Common-gas suppression with a diatomic product: NH₄Br residue under excess HBr

1. System and conventions

A closed cell of fixed volume at one fixed temperature holds a solid residue of NH₄Br and a gas. The model makes these assumptions:

- The gases are ideal, so at fixed volume and temperature each partial pressure is proportional to the amount of that gas.
- The solid is pure, has activity 1, takes up no appreciable share of the volume, and is still present at equilibrium.
- The gas consists of HBr, NH₃, N₂ and H₂.
- A membrane passes H₂ and no other gas. It holds p(H₂) at a fixed value. Nitrogen and bromine stay in the cell.
- Before any residue decomposes, the gas contains HBr at partial pressure d and no nitrogen species. This d is the imposed excess.

Equilibrium constants are written here as products of partial pressures, so they carry units of pressure to some power. Two reactions matter:

(1) NH₄Br(s) = NH₃(g) + HBr(g)
K₁ = p(NH₃) · p(HBr), in Pa²

(2) NH₃(g) = ½ N₂(g) + 3/2 H₂(g)
K₂ = p(N₂)^(1/2) · p(H₂)^(3/2) / p(NH₃), in Pa

Their sum is

(3) NH₄Br(s) = HBr(g) + ½ N₂(g) + 3/2 H₂(g)
K₁K₂ = p(HBr) · p(N₂)^(1/2) · p(H₂)^(3/2), in Pa³

Because p(H₂) is fixed, it can be moved into the constant:

(4) L = K₁K₂ / p(H₂)^(3/2) = p(HBr) · √p(N₂), in Pa^(3/2)

The conditions are p(H₂) = 1000 Pa and d = 20000 Pa. The model uses the assumed values √K₁ = 200 Pa and K₂ = 300000 Pa. They give L = 3.79 × 10⁵ Pa^(3/2). All results below that contain these constants belong to the model.

2. The 1:1 result and its premises

Take first a cell in which reaction (2) does not run. The gas then contains no N₂, and reaction (1) alone sets the equilibrium. Each formula unit of NH₄Br that decomposes adds one HBr and one NH₃. The difference of their pressures therefore keeps its initial value:

p(HBr) − p(NH₃) = d

Write p for p(NH₃). Mass action gives

(d + p) · p = K₁, or p² + d·p − K₁ = 0

The two roots have the product −K₁, so one is positive and one negative. The positive one is the pressure:

(5) p = [−d + √(d² + 4K₁)] / 2

Multiplying numerator and denominator by d + √(d² + 4K₁) gives the equivalent form

p = 2K₁ / [d + √(d² + 4K₁)]

For d ≥ 0 the limits can be read from it:

- d ≪ √K₁: p → √K₁
- d ≫ √K₁: p → K₁/d

At the stated excess, equation (5) gives p(NH₃) = 2.00 Pa, against 200 Pa without excess. This is the common-gas suppression of ammonia by HBr.

Two premises went into (5). Mass action contains both pressures to the first power, and the balance contains both pressures with coefficient 1. The rest of this page shows what happens when a product breaks both premises.

3. WRONG ATTEMPT: do not use

Now a catalyst is placed in the cell, and reaction (2) also reaches equilibrium. The question is the partial pressure of N₂. The ammonia left in the gas is omitted from the nitrogen balance; section 8 tests this omission. The following attempt starts from the correct equation (4) and ends in a wrong answer.

W1. At fixed p(H₂) the solid gives two gases, HBr and N₂, and their equilibrium constant is L.

W2. This is a two-gas decomposition with an imposed excess d, so equation (5) applies with N₂ in the place of NH₃ and L in the place of K₁:
p(N₂) = [−d + √(d² + 4L)] / 2

W3. All data are in Pa, so the numbers can be inserted directly:
p(N₂) = 19.0 Pa (WRONG)

W4. Doubling the excess multiplies p(N₂) by 0.500, so suppression follows 1/d. (WRONG)

W5. To hold p(N₂) at 100 Pa, solve (d + p) · p = L for d. The required excess is d = 3690 Pa. (WRONG)

END OF WRONG ATTEMPT

4. The symptom

The answer depends on the unit of pressure.

Repeat W3 with every quantity in bar, where 1 bar = 100000 Pa. The excess is 0.200 bar and the constant is 0.0120 bar^(3/2). The formula in W2 then returns 0.0483 bar, which is 4830 Pa. The same cell had 19.0 Pa a moment ago. The two answers differ by a factor of 255, although nothing in the cell has changed.

The cause can be seen under the square root. The term d² has the unit Pa², while 4L has the unit Pa^(3/2). They cannot be added. Inserting bare numbers hides this.

The effect of the unit can be derived. Let u be the chosen unit of pressure. The numbers inserted are d/u and L/u^(3/2), and the resulting number is multiplied by u to give a pressure:

u · [−d/u + √(d²/u² + 4L/u^(3/2))] / 2 = [−d + √(d² + 4L√u)] / 2

The attempt thus uses L√u where a constant in Pa² is needed. As u grows from zero without bound, the right-hand side grows from zero without bound. A suitable unit could produce any positive answer.

A second test needs no change of unit. Put the wrong answer back into equation (4), with the attempt's own balance p(HBr) = d + p(N₂). The product p(HBr) · √p(N₂) comes out as 0.230 times L. At equilibrium this factor has to be 1.

5. The faulty line

The faulty line is W2. W1 is sound: at fixed hydrogen pressure there are indeed two gases left to determine, and L is their constant. But having two gases is not enough for equation (5). The equation also needs the two premises named in section 2, and N₂ meets neither.

First, the exponent. Reaction (3) forms half a molecule of N₂ per formula unit of solid. Mass action therefore contains √p(N₂), not p(N₂).

Second, the balance. One N₂ molecule takes up the nitrogen of two formula units of NH₄Br. Those two units release two HBr molecules. The quantity that keeps its initial value is

p(HBr) − 2p(N₂) = d

and not p(HBr) − p(N₂).

Repairing one premise and leaving the other shows how much each contributes at the stated conditions:

- Exponent repaired, balance left wrong: (d + p) · √p = L gives 348 Pa.
- Balance repaired, exponent left wrong: (d + 2p) · p = L, with numbers in Pa, gives 18.9 Pa.
- Both repaired, as derived in section 6: 337 Pa.

Here the exponent causes the larger part of the error. Both repairs are needed to satisfy mass action and atom balance together.

6. The mended derivation

Let ξ be the rise in p(HBr) caused by decomposition. Reaction (3) gives

p(HBr) = d + ξ
p(N₂) = ξ/2

Eliminating ξ gives p(HBr) = d + 2p(N₂). Insert this into equation (4):

(6) [d + 2p(N₂)] · √p(N₂) = L

Each term now has the unit Pa^(3/2). With x = √p(N₂) the equation becomes a cubic:

(7) 2x³ + d·x = L

For d ≥ 0 and x > 0 the left side rises steadily from zero without bound. There is therefore one positive root for each positive L.

For d > 0 the root has a closed form. Set x = a·sinh θ with a = √(2d/3). Then 2a³ = (4/3)·d·a, and equation (7) reads

(d·a/3) · (4 sinh³θ + 3 sinh θ) = L

The bracket equals sinh 3θ. Hence

(8) θ = (1/3) · arsinh[3L/(d·a)]
p(N₂) = (2d/3) · sinh²θ, with a = √(2d/3)

The argument of arsinh is a pure number: L has the unit Pa^(3/2), and so has d·a. The result no longer depends on the unit.

The limits follow from equation (7):

- Small d: the term d·x drops out, so 2x³ → L and p(N₂) → (L/2)^(2/3).
- Large d: the term 2x³ drops out, so x → L/d and p(N₂) → (L/d)².

"Small" and "large" compare d with L^(2/3), which is the pressure scale contained in L.

The local slope shows how the two limits join. Differentiating (7) at fixed L gives

(6x² + d)·dx + x·dd = 0

where dd is the differential of d. Since ln p(N₂) = 2 ln x,

(9) d ln p(N₂) / d ln d = −2d / [d + 6p(N₂)]

The slope is 0 at d = 0 and tends to −2 at large d. For the 1:1 case, the same procedure applied to (d + p) · p = K₁ gives the slope −d/(d + 2p), which tends to −1. A large excess of HBr therefore suppresses N₂ with the square of 1/d, while it suppresses NH₃ in the 1:1 case with the first power.

With the stated conditions, equation (8) gives

p(N₂) = 337 Pa
p(HBr) = d + 2p(N₂) = 2.07 × 10⁴ Pa

The slope (9) at this point is −1.82.

7. Size of the error

In the NH₄Br cell with d = 20000 Pa, the attempt gives 19.0 Pa and the mended derivation 337 Pa. The attempt is too low by a factor of 17.8. Had the same attempt been carried out in bar, it would have been too high by a factor of 14.3. Even the direction of the error depends on the unit.

The error also changes with the excess. With numbers in Pa:

d = 5000 Pa: wrong 74.8 Pa, right 1880 Pa, right/wrong = 25.1
d = 20000 Pa: wrong 19.0 Pa, right 337 Pa, right/wrong = 17.8
d = 80000 Pa: wrong 4.74 Pa, right 22.5 Pa, right/wrong = 4.74

No fixed correction factor can repair the attempt. At large d the wrong formula tends to L√u/d and the right one to (L/d)². Their ratio, right to wrong, tends to L/(d√u). The two limiting laws cross where L/d = √u, which is where p(N₂) = u. They agree at one unit of pressure, whichever unit was chosen. That agreement is no evidence for the formula.

At large excess the mended curve falls more steeply than both curves of the attempt. The figure shows p(N₂) against d from equation (8) and from W2 with numbers in Pa and in bar, with p(H₂) = 1000 Pa, √K₁ = 200 Pa and K₂ = 300000 Pa held fixed. The attempt in Pa crosses the mended curve near p(N₂) = 1 Pa, while the attempt in bar stays above it over the whole range shown.

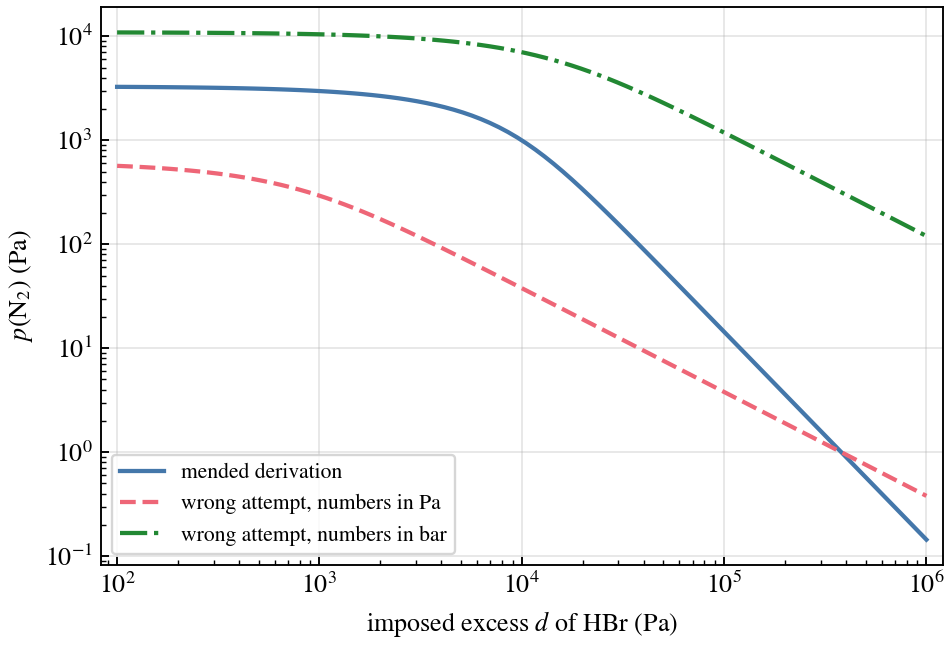

The wrong slope matters as soon as the excess is changed. Doubling d from the stated value multiplies the right p(N₂) by 0.265, where the attempt predicts 0.500.

The excess needed for a target pressure is wrong too. Solving equation (6) for d gives

d = L/√p(N₂) − 2p(N₂)

For p(N₂) = 100 Pa this requires d = 3.77 × 10⁴ Pa. The attempt asked for 3690 Pa, too little by a factor of 10.2. A cell set up with the excess from W5 would reach p(N₂) = 2200 Pa, which is 22.0 times the target.

8. Test of the omitted ammonia

Sections 3 to 7 left NH₃ out of the nitrogen balance. At equilibrium some NH₃ is present, and its pressure follows from K₂:

p(NH₃) = b·√p(N₂), with b = p(H₂)^(3/2)/K₂

Each NH₃ in the gas is accompanied by one HBr from the solid. The full balance is

p(HBr) = d + p(NH₃) + 2p(N₂)

With x = √p(N₂), mass action becomes

(10) (d + b·x + 2x²) · x = L

Solving this equation at the stated conditions gives p(NH₃) = 1.93 Pa. Including ammonia lowers p(N₂) by 0.0176 percent. The omission does not account for the error of the attempt, which is a factor of 17.8.

Equation (10) also shows how the two cases are related. If b·x is much larger than 2x², nearly all nitrogen in the gas is NH₃. Dropping 2x² and using b·x = p(NH₃) and b·L = K₁ gives [d + p(NH₃)] · p(NH₃) = K₁, the 1:1 equation. If b·x is much smaller than 2x², equation (7) remains.

9. The same rule for S₂

Consider a sulfide MS whose vapour consists of M atoms and S₂ molecules:

MS(s) = M(g) + ½ S₂(g)
K = p(M) · √p(S₂)

With an excess of metal vapour, d = p(M) − 2p(S₂). Equations (6) to (9) hold with M in the place of HBr, S₂ in the place of N₂ and K in the place of L. At large d, p(S₂) → (K/d)².

With an excess of sulfur, the metal is the minority gas. Define the excess in atoms as e = 2p(S₂) − p(M). Then p(S₂) = [e + p(M)]/2, and

p(M) · √{[e + p(M)]/2} = K

For e much larger than p(M) this gives p(M) → K·√(2/e). Excess S₂ suppresses the metal vapour with the power −½ of e, while excess metal vapour suppresses S₂ with the power −2 of d. The two directions are not mirror images, as they are in the 1:1 case.

For a product molecule Bₘ that holds m atoms of B, with Bₘ as the sole gas containing B, the reaction is AB(s) = A(g) + (1/m) Bₘ(g). Let p be the pressure of Bₘ and d = p(A) − m·p. Then

(11) (d + m·p) · p^(1/m) = K

- d = 0: p = (K/m)^(m/(m+1))
- Large d: p → (K/d)^m

Setting m = 1 returns the quadratic and its limits √K and K/d. Setting m = 2 returns the cubic and its limits (K/2)^(2/3) and (K/d)².

10. Steps for a new case

1. Write the reaction for one formula unit of solid, with the molecules that are present in the gas.
2. Take the exponents in mass action from the coefficients of that reaction.
3. Count atoms to find which combination of pressures keeps its initial value. That combination is d.
4. Check that all terms of the resulting equation have the same unit.
5. Put the answer back into mass action and into the atom balance. Both must hold.